SIEVERTS' LAW WITH ITS TEMPERATURE DEPENDENCE: OXYGEN IN A SILVER CONTACT

The line under comment:

x = (p/p₀)^(1/2) · exp(ΔS/R − ΔH/(RT))

Here x is the number of dissolved oxygen atoms per silver atom, p the partial pressure of O₂, p₀ = 1 bar the standard pressure, and R the gas constant. ΔH and ΔS refer to ½ O₂(gas, p₀) → O(dissolved), per mole of dissolved atoms.

Premises: the gas is ideal; the dissolved atoms are single, independent and dilute; fcc silver and the gas are the two phases present; ΔH and ΔS do not depend on the gas pressure. They are also constant in temperature, except in comment 6, which drops this premise.

The numbers belong to a model contact at T₁ = 700 K in pure oxygen at p = 0.2 bar, with assumed values ΔH = 50 kJ/mol and ΔS = −40 J/(mol K). They give x = 6.76 × 10⁻⁷.

[1] At "(p/p₀)^(1/2)": where the half comes from

One molecule supplies two atoms, so equilibrium requires μ(O, dissolved) = ½ μ(O₂). For the ideal gas μ(O₂) = μ°(O₂) + RT ln(p/p₀). Half of the logarithm enters the balance, and this half becomes the exponent. A dissolved unit made of m atoms would balance (m/2) μ(O₂), and its dilute concentration would follow p^(m/2). The square root therefore expresses the premise m = 1.

[2] At "x": where the logarithm of the concentration comes from

Let the crystal have N silver atoms and N octahedral sites, one per atom as in the fcc lattice, and let n of these sites hold oxygen. The number of arrangements is W(n) = N!/[n!(N − n)!]. One more atom multiplies it by

W(n+1)/W(n) = (N − n)/(n + 1).

For large n and N this ratio is (1 − x)/x, with x = n/N. Write h and s for the enthalpy and entropy per mole of dissolved atoms without the entropy of arrangement. Then

μ(O, dissolved) = h − Ts + RT ln[x/(1 − x)].

Set this equal to ½ μ(O₂), with ΔH = h − ½H°(O₂) and ΔS = s − ½S°(O₂):

x/(1 − x) = y, where y = (p/p₀)^(1/2) · exp(ΔS/R − ΔH/(RT)).

[3] At "dilute": what is dropped

The last equation gives x = y/(1 + y). Sieverts' law replaces this by x = y. The ratio of the law to the full site formula is 1 + y, so the law is too high by the relative amount y. In the model contact this amount is 6.76 × 10⁻⁷.

[4] At "ΔS": which entropy this is

ΔS leaves out the entropy of arrangement and refers to gas at p₀. The entropy change for dissolving one more mole of atoms at the actual x and p is, in the dilute limit,

ΔS(actual) = ΔS − R ln x + (R/2) ln(p/p₀).

Inserting Sieverts' law turns the right side into ΔH/T, as equilibrium demands. In the model contact ΔS is −40 J/(mol K), while ΔS(actual) is 71.4 J/(mol K). The two have opposite signs: the many free sites supply the entropy that pays for an endothermic dissolution.

The count of sites is also hidden here. If there were two equivalent sites per silver atom, the dilute x would be twice the occupancy of one site, and ΔS in the law would contain an extra R ln 2.

[5] At "p₀": what changes with another standard pressure

A new standard pressure p₀′ must leave x unchanged. Hence ΔS′ = ΔS + (R/2) ln(p₀′/p₀), while ΔH of the ideal gas reaction stays the same. Going from 1 bar to 1 atm shifts ΔS by 0.0547 J/(mol K).

[6] At "exp(ΔS/R − ΔH/(RT))": the slope when ΔH itself varies

Let ΔCp be the heat capacity change of the dissolution, without the entropy of arrangement. Then dΔH/dT = ΔCp and dΔS/dT = ΔCp/T. On differentiating ln x at fixed p, the two terms in ΔCp cancel:

(∂ ln x/∂T)ₚ = ΔCp/(RT) − ΔCp/(RT) + ΔH/(RT²) = ΔH/(RT²).

Equivalently, the slope of ln x against 1/T is −ΔH/R, with ΔH taken at the temperature of the tangent. For constant ΔCp, integration from T₁ to T₂ gives

ln(x₂/x₁) = (ΔH(T₁)/R)(1/T₁ − 1/T₂) + (ΔCp/R)[ln(T₂/T₁) + T₁/T₂ − 1].

With T₂ = 750 K and an assumed ΔCp = 10 J/(mol K), the first term is 0.573 and the second is 0.00280. The calculations below set ΔCp = 0.

[7] At "per mole of dissolved atoms": a factor of two

The reaction O₂ → 2 O has the enthalpy 2ΔH and the equilibrium constant x²/(p/p₀). Taking the square root to obtain x halves the enthalpy again. If 2ΔH were put into the exponent of the law, every temperature ratio x₂/x₁ at fixed p would come out squared.

[8] Question: how does the dissolved oxygen respond?

Start each time from the model contact at 700 K and 0.2 bar of pure oxygen. Wait for equilibrium after each change. Predict the sign and size of the change in x.

(a) The oxygen pressure is raised fourfold at fixed temperature.
(b) Argon is admitted at fixed temperature and chamber volume until the total pressure has doubled.
(c) The temperature is raised to 750 K at fixed oxygen pressure.
(d) The temperature is raised to 750 K in a sealed rigid chamber. All the gas has the temperature of the contact, and its amount is taken as fixed.
(e) The contact, modelled as a single-crystal film with a (100) surface, is stretched equally in both in-plane directions by an elastic strain ε = 0.2 %. The surface is free of normal stress, and the temperature and oxygen pressure stay fixed.
(f) The temperature is raised to 750 K, and the oxygen pressure is adjusted so that x keeps its starting value. Which pressure is needed?

[9] Answer by reasoning

(a) Up. The law has the exponent ½, so a factor of four in pressure becomes a factor of two in x.

(b) No change. In an ideal mixture μ(O₂) depends on the partial pressure of oxygen, and this stays the same at fixed volume, temperature and amount of oxygen.

(c) Up, since ΔH is positive and heating favours the endothermic direction. The slope gives the size: a small relative rise in temperature is multiplied by ΔH/(RT₁) = 8.59. The rise here is 7.14 %, so the tangent at T₁ predicts a change in ln x of 0.614.

(d) Up, and further than in (c). Heating at fixed volume also raises the oxygen pressure in proportion to T, which contributes the factor (T₂/T₁)^(1/2).

(e) Up, if an oxygen atom expands the lattice. The expansion lets the stretched film relax, and the elastic energy released lowers the chemical potential of the solute. The size is set by this energy divided by RT.

(f) Down. Heating raises x, so the pressure has to lower it again. Because x follows the square root of p, the change in ln p must be twice the change in ln x found in (c), with opposite sign.

[10] Answer by calculation

(a) x₂/x₁ = 4^(1/2) = 2. The new value is x = 1.35 × 10⁻⁶.

(b) x₂/x₁ = 1. The contrast is a swap at fixed total pressure: if half of the oxygen is replaced by argon, p is halved and x falls by the factor 1/√2 = 0.707.

(c) At fixed p the pressure term and ΔS cancel in the ratio:

x₂/x₁ = exp[(ΔH/R)(1/T₁ − 1/T₂)] = 1.77.

The logarithm is 0.573. It equals the tangent estimate multiplied by T₁/T₂, because 1/T₁ − 1/T₂ = (T₂ − T₁)/(T₁T₂). The new value is x = 1.20 × 10⁻⁶.

(d) With p₂ = p₁T₂/T₁,

x₂/x₁ = (T₂/T₁)^(1/2) · exp[(ΔH/R)(1/T₁ − 1/T₂)] = 1.84.

The factor due to the sealed chamber alone is 1.04.

(e) First find the stress. For in-plane strain ε and normal strain ε₃, zero normal stress means C₁₁ε₃ + 2C₁₂ε = 0, so ε₃ = −2C₁₂ε/C₁₁. The in-plane stress is then

σ = Mε, with M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁,

and the elastic energy per volume is Mε².

The compiled room-temperature values for silver are C₁₁ = 123.99 GPa and C₁₂ = 93.67 GPa (Blaschke). The model assumes that they hold at T₁ and do not depend on x. They give M = 76.1 GPa and σ = 152 MPa.

Next find the energy released. Let dissolved oxygen expand the crystal equally in all directions, by an assumed volume v = 5 cm³ per mole of atoms. With V the volume per mole of silver, the stress-free length grows by the fraction (x/3)(v/V). At fixed total in-plane strain, the elastic energy per mole of silver becomes

E = V M [ε − (x/3)(v/V)]².

Its derivative with respect to x, taken at x → 0, is −2Mεv/3 = −2σv/3. This is the shift of the solute's chemical potential. The gas keeps its chemical potential, so RT ln x must rise by the same amount:

x₂/x₁ = exp[2σv/(3RT₁)] = 1.091.

The increase is 9.11 %. A compressive strain of equal size reverses the sign of σ and gives the reciprocal factor, 0.9165.

(f) Setting x₂ = x₁ in the law gives

p₂/p₁ = exp[−(2ΔH/R)(1/T₁ − 1/T₂)] = 0.318.

The oxygen pressure must be lowered from 0.2 bar to 0.0636 bar. This ratio is the inverse square of the factor in (c).

[11] What the comparison shows

The pressure response in (a) needs neither ΔH nor ΔS. The temperature responses in (c), (d) and (f) need ΔH but not ΔS, because ΔS cancels from each ratio. The strain response in (e) needs v and the elastic constants instead. For the values chosen, the factor from strain is smaller than the factor from heating, and heating in turn raises x less than the fourfold pressure does. ΔS fixes the absolute level: an increase of ΔS by R ln 2 doubles x before and after every change and leaves all the ratios as they are.

The plot below shows x₂/x₁ against the final temperature T₂ for heating from T₁ = 700 K and p = 0.2 bar, with ΔH = 50 kJ/mol; the horizontal lines mark the fourfold pressure and the strain of 0.2 %, both at T₁. At fixed oxygen pressure, heating matches the fourfold pressure only at T₂ = 761 K, and in the sealed chamber it does so at a slightly lower temperature.

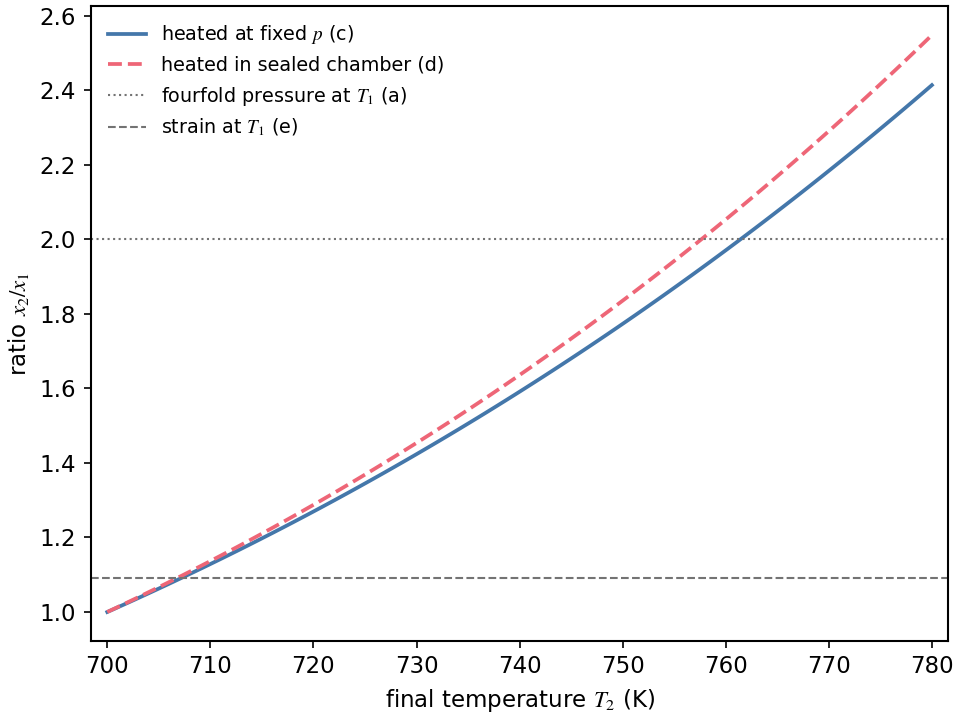

